# Large-signal transfer of the square-law differential pair

Two matched n-channel transistors, 1 and 2, share a source node at potential $V_S$. An ideal tail source draws a constant current $I>0$ from this node. The gate potentials are

$$V_{G1}=V_{CM}+\frac V2,\qquad V_{G2}=V_{CM}-\frac V2,$$

where $V$ is the differential input and $V_{CM}$ the common-mode input. Both devices have the same constant threshold $V_T$. The overdrive of device $k$ is $u_k=V_{Gk}-V_S-V_T$, and its drain current is taken to be

$$I_k=\begin{cases}\dfrac b2\,u_k^2, & u_k>0,\\ 0, & u_k\le 0,\end{cases}\qquad b=\mu C_{ox}\frac WL .$$

Here $\mu$ is a constant mobility, $C_{ox}$ the gate capacitance per area, $W$ the channel width and $L$ its length. We assume that a conducting device is saturated, meaning that its drain-source voltage is at least $u_k$, and that its current is then independent of the drain voltage. Gate, body and capacitive currents of the transistors are set to zero, so $I_1+I_2=I$ at each instant. The output is the difference current $\Delta I=I_1-I_2$.

## Problem 1. The balanced pair

Find the currents, the overdrive and the source potential at $V=0$.

*Predict first: by what factor does the overdrive grow if the tail current is quadrupled?*

**Solution.** Equal gate potentials give equal overdrives, so each device carries $I/2$. Calling this balanced overdrive $V_{ov}$, we have $(b/2)V_{ov}^2=I/2$, and therefore

$$V_{ov}=\sqrt{\frac Ib},\qquad V_S=V_{CM}-V_T-V_{ov}.$$

Quadrupling $I$ doubles the overdrive. A change of $V_{CM}$ moves $V_S$ by the same amount and leaves both currents unchanged.

## Problem 2. The motion of the source node

Apply $V\ne0$ at fixed $V_{CM}$, with both devices conducting. Find the two overdrives and $V_S$.

*Predict first: one gate goes up as far as the other goes down. Does the source node rise, fall or stay put?*

**Solution.** The source potential and the threshold cancel in the difference of the overdrives, leaving $u_1-u_2=V$. With the mean overdrive $s=(u_1+u_2)/2$ we can write

$$u_1=s+\frac V2,\qquad u_2=s-\frac V2 .$$

The tail source fixes the sum of the currents:

$$I=\frac b2\left(u_1^2+u_2^2\right)=b\left(s^2+\frac{V^2}{4}\right).$$

Both overdrives are positive, so $s$ is the positive root:

$$s=\sqrt{V_{ov}^2-\frac{V^2}{4}},\qquad V_S=V_{CM}-V_T-s. \tag{1}$$

The source node rises for either sign of $V$. If it stayed put, the two currents would add up to $I+bV^2/4$, which exceeds what the tail source draws.

## Problem 3. The difference current

Find $\Delta I(V)$ while both devices conduct.

*Predict first: factor the difference of two squares. Which factor is the input, and which one bends the curve?*

**Solution.** The square law gives

$$\Delta I=\frac b2\,(u_1-u_2)(u_1+u_2)=b\,V s .$$

Inserting $s$ from (1),

$$\Delta I=\frac b2\,V\sqrt{\frac{4I}{b}-V^2}. \tag{2}$$

A constant $s$ would make the output proportional to $V$, so the curvature comes from the rise of the source node. The output is odd in $V$ and independent of $V_{CM}$. The separate currents are $I_{1,2}=(I\pm\Delta I)/2$.

## Problem 4. Full steering

Find the range of $V$ in which (2) holds, and the output outside that range.

*Predict first: the right side of (2) vanishes at $|V|=2V_{ov}$. Does the output return to zero there?*

**Solution.** Equation (2) rests on both overdrives being positive, that is, on $s>|V|/2$. Squaring and using (1) gives $V_{ov}^2-V^2/4>V^2/4$, or $|V|<V_{\max}$ with

$$V_{\max}=\sqrt2\,V_{ov}=\sqrt{\frac{2I}{b}} .$$

Conversely, suppose device 2 is off. Device 1 then carries $I$, so $u_1=\sqrt{2I/b}=V_{\max}$. The condition $u_2=u_1-V\le0$ becomes $V\ge V_{\max}$. Exchanging the devices covers negative inputs, and the complete transfer characteristic is

$$\Delta I=\begin{cases}\dfrac b2\,V\sqrt{\dfrac{4I}{b}-V^2}, & |V|\le\sqrt{2I/b},\\ I\,\operatorname{sgn}V, & |V|\ge\sqrt{2I/b}.\end{cases} \tag{3}$$

The branches meet, since $(b/2)\sqrt{2I/b}\,\sqrt{2I/b}=I$. The output does not return to zero: the falling part of (2) would assign a current to a device with negative overdrive.

Beyond full steering the conducting device keeps the overdrive $V_{\max}$, so the source follows the higher gate:

$$V_S=V_{CM}+\frac{|V|}{2}-V_T-V_{\max}. \tag{4}$$

## Problem 5. Slope and inverse

Find the transconductance $G_m=d\Delta I/dV$, and the input needed for a prescribed fraction $y=\Delta I/I$.

*Predict first: does the characteristic have a corner at full steering?*

**Solution.** Equation (1) gives $ds/dV=-V/(4s)$. Differentiating $\Delta I=bVs$, we obtain for $|V|\le V_{\max}$

$$G_m=b\left(s-\frac{V^2}{4s}\right)=g_0\,\frac{1-x^2/2}{\sqrt{1-x^2/4}},\qquad x=\frac{V}{V_{ov}}, \tag{5}$$

where the value at balance is

$$g_0=bV_{ov}=\sqrt{bI}=\frac{I}{V_{ov}} .$$

As $|V|$ grows, $s$ falls and $V^2/(4s)$ rises, so $G_m$ decreases steadily. It reaches zero at $x^2=2$, where it matches the slope of the flat branch. There is no corner.

The product $g_0V_{\max}=\sqrt2\,I$ does not contain $b$. At fixed tail current, widening the devices therefore raises $g_0$ and shrinks the steering range by the same factor.

For the inverse, the currents $I_{1,2}=I(1\pm y)/2$ require the overdrives $u_{1,2}=V_{ov}\sqrt{1\pm y}$. Their difference is

$$V=V_{ov}\left(\sqrt{1+y}-\sqrt{1-y}\right),\qquad |y|<1. \tag{6}$$

## Problem 6. Departure from a straight line

Find the input at which the output falls short of $g_0V$ by a fraction $\varepsilon$. Then find the leading distortion of a sinusoidal input.

*Predict first: does a second harmonic appear in $\Delta I$?*

**Solution.** In scaled variables (2) reads

$$y=x\sqrt{1-\frac{x^2}{4}}=x-\frac{x^3}{8}+O(x^5).$$

The ratio $\Delta I/(g_0V)$ equals $\sqrt{1-x^2/4}$. Setting it to $1-\varepsilon$ gives the input magnitude

$$V_\varepsilon=2V_{ov}\sqrt{2\varepsilon-\varepsilon^2}, \tag{7}$$

which lies within the steering range for $0\le\varepsilon\le1-1/\sqrt2$.

Now let $x=a\sin\varphi$ with $0<a<\sqrt2$. The output is odd in $\varphi$, so it is a sine series with coefficients

$$B_n=\frac2\pi\int_0^\pi y(a\sin\varphi)\,\sin n\varphi\;d\varphi. \tag{8}$$

Because $y$ is odd in $x$, a shift of $\varphi$ by $\pi$ reverses the output, and the even harmonics vanish. With $\sin^3\varphi=(3\sin\varphi-\sin3\varphi)/4$, the expansion becomes

$$y=\left(a-\frac{3a^3}{32}\right)\sin\varphi+\frac{a^3}{32}\sin3\varphi+O(a^5).$$

The third-harmonic distortion is thus

$$HD_3=\frac{B_3}{B_1}=\frac{a^2}{32}+O(a^4). \tag{9}$$

## Problem 7. The common-mode window

Suppose the load holds both drains at $V_D$, and the tail source needs $V_S\ge V_{\text{tail}}$ to deliver $I$. Find the values of $V_{CM}$ for which the premises hold throughout $|V|\le V_{\max}$.

*Predict first: which limit is set at balance, and which at full steering?*

**Solution.** By (1), $V_S$ is lowest at balance, so the tail condition is set there: $V_{CM}-V_T-V_{ov}\ge V_{\text{tail}}$.

Saturation requires $V_D-V_S\ge u_k$, which is $V_D\ge V_{Gk}-V_T$. This condition is tightest at full steering, where the higher gate reaches $V_{CM}+V_{\max}/2$. Together,

$$V_T+V_{ov}+V_{\text{tail}}\le V_{CM}\le V_D+V_T-\frac{V_{\max}}{2}. \tag{10}$$

## Problem 8. An op-amp input pair in 180 nm CMOS

An input pair has $L$ = 180 nm and $I$ = 100 µA, and operates at $V_{CM}$ = 1.0 V. The following round values are assumed parameters of a model pair, and the results belong to that model: $\mu C_{ox}$ = 300 µA/V², $W$ = 1.5 µm, $V_T$ = 0.45 V, $V_D$ = 1.2 V and $V_{\text{tail}}$ = 0.2 V. An ideal load passes $\Delta I$ into a capacitor of assumed value $C$ = 2 pF, so that $C\,dV_{\text{out}}/dt=\Delta I$.

(a) Find $V_{ov}$, $g_0$ and $V_{\max}$, and check the common-mode input.

(b) Evaluate the transfer at 50, 100, 200 and 350 mV.

(c) Find the inputs for a shortfall of 1% and for a difference current of 90% of $I$. Find $HD_3$ at an amplitude of 50 mV.

(d) Find the small-signal unity-gain frequency and the largest output slope.

*Predict after part (a): which of the four inputs in (b) need the flat branch of (3)?*

**Solution.** (a) The device constant is $b$ = 2.50 mA/V². It gives $V_{ov}$ = 200 mV and $g_0$ = 0.500 mA/V, with full steering at $V_{\max}$ = 283 mV. The window (10) runs from 0.850 V to 1.51 V and contains the chosen $V_{CM}$.

(b) The first three inputs lie below $V_{\max}$, so (1), (2) and (5) apply. The fourth lies above it and needs the flat branch of (3), together with (4).

| $V$ (mV) | Tangent $g_0V$ (µA) | $\Delta I$ (µA) | $G_m$ (mA/V) | $V_S$ (mV) |
|---|---|---|---|---|
| 0 | 0 | 0 | 0.500 | 350 |
| 50 | 25 | 24.8 | 0.488 | 352 |
| 100 | 50 | 48.4 | 0.452 | 356 |
| 200 | 100 | 86.6 | 0.289 | 377 |
| 350 | 175 | 100 | 0 | 442 |

In the last row $V_{G1}-V_T$ = 0.725 V is below $V_D$, so device 1 is still saturated. Using (2) there, outside its range, would give 84.7 µA in place of the full tail current.

The differential input $V$ is swept through both signs in the plot of $\Delta I$, at fixed $I$ = 100 µA and $b$ = 2.50 mA/V². The characteristic (3) follows the tangent $g_0V$ near balance, bends away from it, and joins the flat branches $\pm I$ without a corner at $|V|=V_{\max}$ = 283 mV. Equation (2), continued past that point, would wrongly fall back to zero at $|V|=2V_{ov}$ = 400 mV.

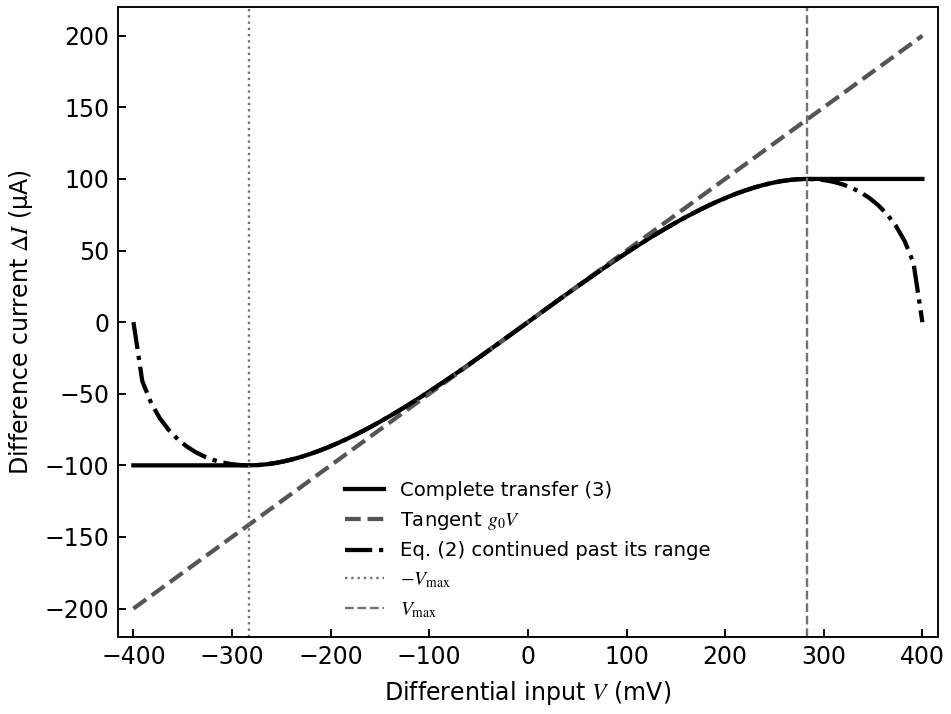

(c) By (7), the output stays within 1% of the tangent for $|V|$ up to 56.4 mV. By (6), it reaches 90% of $I$ at 212 mV. The sinusoid has $a$ = 0.250, for which the leading term of (9) gives $HD_3$ = 0.195%. Numerical integration of (8) gives 0.197%.

(d) For small signals $\Delta I=g_0V$, so the voltage gain at frequency $f$ has magnitude $g_0/(2\pi fC)$. It equals one at

$$f_u=\frac{g_0}{2\pi C},$$

which is 39.8 MHz. For large signals, (3) limits $|\Delta I|$ to $I$, so the largest output slope, the slew rate, is

$$\left|\frac{dV_{\text{out}}}{dt}\right|_{\max}=\frac IC=2\pi f_uV_{ov}.$$

The model amplifier reaches this slope, 50 V/µs, once $|V|$ reaches 283 mV and one transistor carries the whole 100 µA.